\section*{Self-correlation of direct RPA for one electron and its removal by SOSEX}

\subsection*{Statement}

One electron occupies the spin orbital $\phi_i$. One virtual spin orbital $\phi_a$ of the same spin lies higher by the gap $D=\varepsilon_a-\varepsilon_i>0$. Both orbitals are real, and $K=(ia|ia)>0$. The direct random-phase approximation (dRPA) assigns to this electron the correlation energy
\begin{equation}
E_c^{\mathrm{dRPA}}=\tfrac12\left[\sqrt{D^2+2DK}-D-K\right]<0,
\qquad
\lim_{D\to0^+}E_c^{\mathrm{dRPA}}=-\frac K2 ,
\label{main}
\end{equation}
with $K$ held fixed in the limit. The exact correlation energy of one electron is zero, so the whole of this energy is an error. Second-order screened exchange (SOSEX) removes it:
\begin{equation}
E_c^{\mathrm{SOSEX}}=\tfrac12\sum_{ijab}\langle ij||ab\rangle\,t_{ij}^{ab}=0 .
\label{sosex}
\end{equation}

\subsection*{Conventions}

Atomic units are used in the formulas: energies in hartree $E_\mathrm{h}$, lengths in bohr, $\hbar=1$. Indexes $i,j$ denote occupied and $a,b$ virtual spin orbitals, and sums over them are unrestricted. With $x$ comprising position and spin,
\begin{equation}
\langle pq|rs\rangle=(pr|qs)=\iint\frac{\phi_p^*(x_1)\phi_q^*(x_2)\phi_r(x_1)\phi_s(x_2)}{|\mathbf r_1-\mathbf r_2|}\,dx_1dx_2,
\end{equation}
and $\langle pq||rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. For real orbitals the dRPA matrices are
\begin{equation}
B_{ia,jb}=(ia|jb),\qquad A_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+B_{ia,jb}.
\end{equation}
The direct ring amplitudes $T_{ia,jb}=t_{ij}^{ab}$ solve
\begin{equation}
B+AT+TA+TBT=0,\qquad T\to0\ \text{ as the interaction is switched off},
\label{ric}
\end{equation}
and the dRPA energy is $\tfrac12\mathrm{Tr}(BT)$. SOSEX keeps these amplitudes and replaces $\langle ij|ab\rangle$ by $\langle ij||ab\rangle$ in the energy.

\subsection*{Problem 1. The sum of ring diagrams}

The ring diagrams sum to
\begin{equation}
E_c^{\mathrm{dRPA}}=\int_0^\infty\frac{d\omega}{2\pi}\,\mathrm{Tr}\left\{\ln[1-\chi_0(i\omega)v]+\chi_0(i\omega)v\right\},
\label{freq}
\end{equation}
where $v$ is the Coulomb interaction and $\chi_0$ the response function of the reference system. Show that for one electron in two orbitals this gives the energy in (\ref{main}).

\paragraph{Solution.} The trace reduces to a single number, and the frequency integral is elementary.

Let $\rho(\mathbf r)=\phi_i(\mathbf r)\phi_a(\mathbf r)$, with the common spin factor summed over. The one transition and its time-reversed partner give
\begin{equation}
\chi_0(\mathbf r,\mathbf r';i\omega)=\rho(\mathbf r)\rho(\mathbf r')\left[\frac1{i\omega-D}-\frac1{i\omega+D}\right]
=-\frac{2D}{\omega^2+D^2}\,\rho(\mathbf r)\rho(\mathbf r').
\end{equation}
This operator has rank one. The product $\chi_0v$ therefore has one nonzero eigenvalue, $-2DK/(\omega^2+D^2)$, because $K$ is the Coulomb integral of $\rho$ with itself. Define
\begin{equation}
\Omega=\sqrt{D^2+2DK} .
\end{equation}
Then $1+2DK/(\omega^2+D^2)=(\omega^2+\Omega^2)/(\omega^2+D^2)$, and
\begin{equation}
E_c^{\mathrm{dRPA}}=\int_0^\infty\frac{d\omega}{2\pi}\left[\ln\frac{\omega^2+\Omega^2}{\omega^2+D^2}-\frac{2DK}{\omega^2+D^2}\right].
\end{equation}
The integral of the logarithm vanishes at $\Omega=D$. Its derivative with respect to $\Omega$ is $\int_0^\infty 2\Omega\,d\omega/(\omega^2+\Omega^2)=\pi$, so it equals $\pi(\Omega-D)$. The second term integrates to $-\pi K$. Division by $2\pi$ gives
\begin{equation}
E_c^{\mathrm{dRPA}}=\tfrac12(\Omega-D-K).
\end{equation}

\subsection*{Problem 2. The same energy from the ring amplitude}

Show that the amplitude for one electron in two orbitals is
\begin{equation}
t=\frac{\Omega-D-K}{K}=-\frac{K}{\Omega+D+K},
\label{amp}
\end{equation}
that $-1<t<0$, and that $Kt/2$ reproduces the result of Problem 1.

\paragraph{Solution.} All matrices in (\ref{ric}) are numbers: $B=K$, $A=D+K$ and $T=t$. Hence
\begin{equation}
K+2(D+K)t+Kt^2=0,\qquad t_\pm=\frac{-(D+K)\pm\sqrt{(D+K)^2-K^2}}{K}.
\end{equation}
The radicand is $D^2+2DK=\Omega^2$. Multiplying numerator and denominator of $t_+$ by $\Omega+D+K$ and using
\begin{equation}
\Omega^2-(D+K)^2=-K^2
\label{diffsq}
\end{equation}
gives the second form in (\ref{amp}). It tends to zero with $K$ at fixed $D$, as (\ref{ric}) demands. The other root has the inverse value, since the product of the roots is 1, and diverges in that limit. From $\Omega+D+K>K>0$ follows $-1<t<0$.

The energy is $\tfrac12\mathrm{Tr}(BT)=Kt/2=\tfrac12(\Omega-D-K)$, in agreement with Problem 1.

The quantity $\Omega$ is also the positive excitation energy of the dRPA eigenvalue problem, because the matrix
\begin{equation}
\begin{pmatrix}D+K&K\\-K&-D-K\end{pmatrix}
\end{equation}
has the characteristic polynomial $\lambda^2-\Omega^2$.

\subsection*{Problem 3. The energy is an error, and its size is bounded}

Let the reference energy be the expectation value of the full Hamiltonian in the determinant of $\phi_i$, and let $\phi_i$ be the ground state of the one-electron Hamiltonian $h$. Show that the exact correlation energy is zero, that
\begin{equation}
-\frac K2<E_c^{\mathrm{dRPA}}<0,\qquad E_c^{\mathrm{dRPA}}>-\frac{K^2}{4D},
\label{bounds}
\end{equation}
and that the two lower bounds are the limiting forms for small and large $D/K$.

\paragraph{Solution.} For one electron the Hartree and exchange energies cancel:
\begin{equation}
E_{\mathrm{ref}}=\langle i|h|i\rangle+\tfrac12\left(\langle ii|ii\rangle-\langle ii|ii\rangle\right)=\langle i|h|i\rangle .
\end{equation}
This is the lowest eigenvalue of $h$, hence the exact ground-state energy. Nothing is left for correlation, and any nonzero $E_c$ is an error.

With (\ref{amp}) the dRPA energy becomes
\begin{equation}
E_c^{\mathrm{dRPA}}=-\frac{K^2}{2(\Omega+D+K)}.
\label{stable}
\end{equation}
It is negative. At fixed $K$ the denominator increases with $D$, so the magnitude of the error grows steadily as the gap closes. The inequality $\Omega+D+K>K$ yields the first lower bound. Because $\Omega>D$ and $K>0$, also $\Omega+D+K>D+D$, which yields the second.

For $D\to0^+$ at fixed $K$, $\Omega\to0$ and $E_c^{\mathrm{dRPA}}\to-K/2$, while $t\to-1$. For $K/D\to0$, $\Omega/D\to1$ and the ratio of $E_c^{\mathrm{dRPA}}$ to the second-order ring energy $-K^2/(4D)$ tends to 1.

The plot below shows the magnitude of the dRPA energy in units of $K$ against $D/K$, together with the magnitudes of the two bounds. The dRPA curve stays below both lines and approaches the constant one for small $D/K$ and the second-order one for large $D/K$. The two lines cross at $D=K/2$; towards smaller gaps the second-order magnitude keeps growing, while the dRPA error levels off.

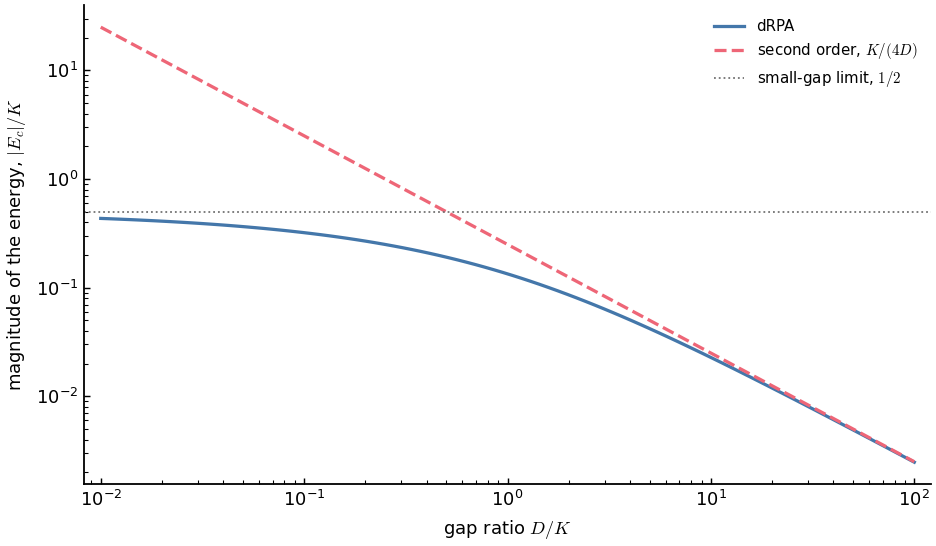

For chosen ratios $D/K$, (\ref{stable}) gives

\begin{center}
\begin{tabular}{cc}
$D/K$ & $E_c^{\mathrm{dRPA}}/K$\\ \hline
$10$ & $-0.0228$\\
$1$ & $-0.1340$\\
$0.1$ & $-0.3209$\\
$0.01$ & $-0.4341$
\end{tabular}
\end{center}

\subsection*{Problem 4. SOSEX removes the error}

Show that the SOSEX energy vanishes for one electron with any finite number of virtual orbitals, whatever the values of the amplitudes.

\paragraph{Solution.} The antisymmetrized integrals vanish before they meet the amplitudes.

With one occupied spin orbital, $j=i$ in every term. Exchanging the names of the integration variables $x_1$ and $x_2$ gives
\begin{equation}
\langle ii|ab\rangle=\iint\frac{\phi_i^*(x_1)\phi_i^*(x_2)\phi_a(x_1)\phi_b(x_2)}{|\mathbf r_1-\mathbf r_2|}dx_1dx_2=\langle ii|ba\rangle ,
\end{equation}
because the interaction and the product $\phi_i^*(x_1)\phi_i^*(x_2)$ are symmetric. Therefore $\langle ii||ab\rangle=0$ for every pair $a,b$, and
\begin{equation}
E_c^{\mathrm{SOSEX}}=\tfrac12\sum_{ab}\langle ii||ab\rangle\,t_{ii}^{ab}=0 .
\end{equation}

In the two-orbital case the two parts can be written separately:
\begin{equation}
E_c^{\mathrm{SOSEX}}=\underbrace{\frac{Kt}2}_{\text{ring}}\;\underbrace{-\,\frac{Kt}2}_{\text{exchange}}=0 .
\label{parts}
\end{equation}
The amplitude $t$ itself stays nonzero. The cancellation holds at each order in $K$: at second order the ring part is $-K^2/(4D)$ and the exchange part $+K^2/(4D)$.

\subsection*{Problem 5. What SOSEX keeps for two electrons}

Place two electrons of opposite spin in the same spatial orbital $\phi_i$, with one virtual spatial orbital $\phi_a$ and the same gap $D$ for both spins. Show that
\begin{equation}
E_c^{\mathrm{dRPA}}=\tfrac12\left[\sqrt{D^2+4DK}-D\right]-K,\qquad
E_c^{\mathrm{SOSEX}}=\tfrac12E_c^{\mathrm{dRPA}} .
\end{equation}

\paragraph{Solution.} SOSEX cancels the two same-spin terms and leaves the two opposite-spin terms.

The Coulomb integrals couple spin-conserving transitions alone. There are two of them, one per spin, and in this basis
\begin{equation}
B=K\begin{pmatrix}1&1\\1&1\end{pmatrix},\qquad A=D\,\mathbf 1+B .
\end{equation}
Equation (\ref{ric}) then reads $-2DT=B+BT+TB+TBT$. Iteration from $T=0$ produces polynomials in $B$, so $T$ is diagonal in the eigenvectors of $B$. The antisymmetric combination has eigenvalue 0 and amplitude 0. The symmetric one has twice $K$ as its eigenvalue. Doubling $K$ in (\ref{amp}) gives its amplitude
\begin{equation}
t_+=\frac1K\left\{\tfrac12\left[\sqrt{D^2+4DK}-D\right]-K\right\}.
\end{equation}
Back in the spin basis, all four elements of $T$ equal $\tau=t_+/2$. The ring energy has four equal terms,
\begin{equation}
E_c^{\mathrm{dRPA}}=\tfrac12\sum_{\sigma\sigma'}K\tau=Kt_+ ,
\end{equation}
which is the stated expression.

Let $i,a$ have spin $\sigma$ and $j,b$ spin $\sigma'$. The exchange integral $\langle ij|ba\rangle=(ib|ja)$ equals $K$ for $\sigma=\sigma'$ and vanishes for $\sigma\neq\sigma'$ by spin orthogonality. It cancels the two same-spin terms, in which each electron is correlated with itself. The remaining two give $E_c^{\mathrm{SOSEX}}=\tfrac12(K\tau+K\tau)=\tfrac12E_c^{\mathrm{dRPA}}$.

\subsection*{Problem 6. The integral $K$ for hydrogen 1s and 2p}

For a fixed nucleus of charge 1 the nonrelativistic orbitals are
\begin{equation}
\phi_{1s}=\frac{e^{-r}}{\sqrt\pi},\qquad \phi_{2p_z}=\frac{z\,e^{-r/2}}{4\sqrt{2\pi}} .
\end{equation}
Show that
\begin{equation}
K=(1s\,2p_z|1s\,2p_z)=\frac7{24}\left(\frac23\right)^7E_\mathrm{h}.
\label{kh}
\end{equation}

\paragraph{Solution.} The Coulomb integral is evaluated in Fourier space.

The transition density is $\rho=z\,e^{-\beta r}/(4\sqrt2\,\pi)$ with $\beta=3/2$. The transform of $e^{-\beta r}$ is $8\pi\beta/(\beta^2+q^2)^2$, and a factor $z$ acts as $i\,\partial/\partial q_z$. Hence
\begin{equation}
\tilde\rho(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}\rho(\mathbf r)\,d^3r=-\frac{4\sqrt2\,i\beta q_z}{(\beta^2+q^2)^3}.
\end{equation}
The Coulomb interaction has the transform $4\pi/q^2$, so
\begin{equation}
K=\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\,|\tilde\rho(\mathbf q)|^2 ,
\end{equation}
which is positive. The angular integral of $q_z^2/q^2$ is $4\pi/3$. With $q=\beta u$,
\begin{equation}
K=\frac{64}{3\pi\beta^7}\int_0^\infty\frac{u^2\,du}{(1+u^2)^6},
\qquad
\int_0^\infty\frac{u^2\,du}{(1+u^2)^6}=\frac{\Gamma(\frac32)\Gamma(\frac92)}{2\,\Gamma(6)}=\frac{7\pi}{2^9}.
\end{equation}
The product is $7/(24\beta^7)$, which is (\ref{kh}).

\subsection*{Problem 7. The hydrogen atom as a two-level model}

Take the spin-up 1s orbital as occupied and the spin-up $2p_z$ orbital as virtual, with the eigenvalues of the bare one-electron Hamiltonian as orbital energies. Find the dRPA and SOSEX correlation energies. Then admit the whole 2p shell.

\paragraph{Solution.} The dRPA energy is $-5.06$ meV with $2p_z$ alone and $-15.2$ meV with the whole shell. The SOSEX energy is zero in both cases.

The eigenvalues $-E_\mathrm{h}/(2n^2)$ give the gap $D=\frac38E_\mathrm{h}$. In electronvolts,
\begin{equation}
D=10.20\ \mathrm{eV},\qquad K=0.4645\ \mathrm{eV},\qquad \Omega=10.66\ \mathrm{eV}.
\end{equation}
The ring amplitude from (\ref{amp}) is $t=-0.0218$. The two parts of (\ref{parts}) are
\begin{equation}
\frac{Kt}2=-5.06\ \mathrm{meV},\qquad -\frac{Kt}2=+5.06\ \mathrm{meV}.
\end{equation}
The first is the dRPA energy. The second-order value $-K^2/(4D)$ is $-5.29$ meV, which lies below it as (\ref{bounds}) requires. Since 1s is the ground state of $h$, the exact total energy is $-\frac12E_\mathrm{h}$ by Problem 3. The dRPA total energy lies below this by the magnitude of $E_c^{\mathrm{dRPA}}$. With SOSEX the two parts add to zero and the total energy is $-\frac12E_\mathrm{h}$.

For the whole shell, the transition densities to $2p_x$, $2p_y$ and $2p_z$ are each odd in one coordinate and even in the other two. Reflection of that coordinate leaves the Coulomb interaction unchanged, so integrals between different densities vanish. Rotation makes the three diagonal integrals equal. Thus $B=K\,\mathbf 1$ and $A=(D+K)\,\mathbf 1$ in three dimensions, and the dRPA error is three times that of one transition. Spin-down 2p orbitals have zero Coulomb integrals with the spin-up 1s orbital in these transition densities and add nothing. The SOSEX energy remains zero by Problem 4, which covers any finite number of virtual orbitals.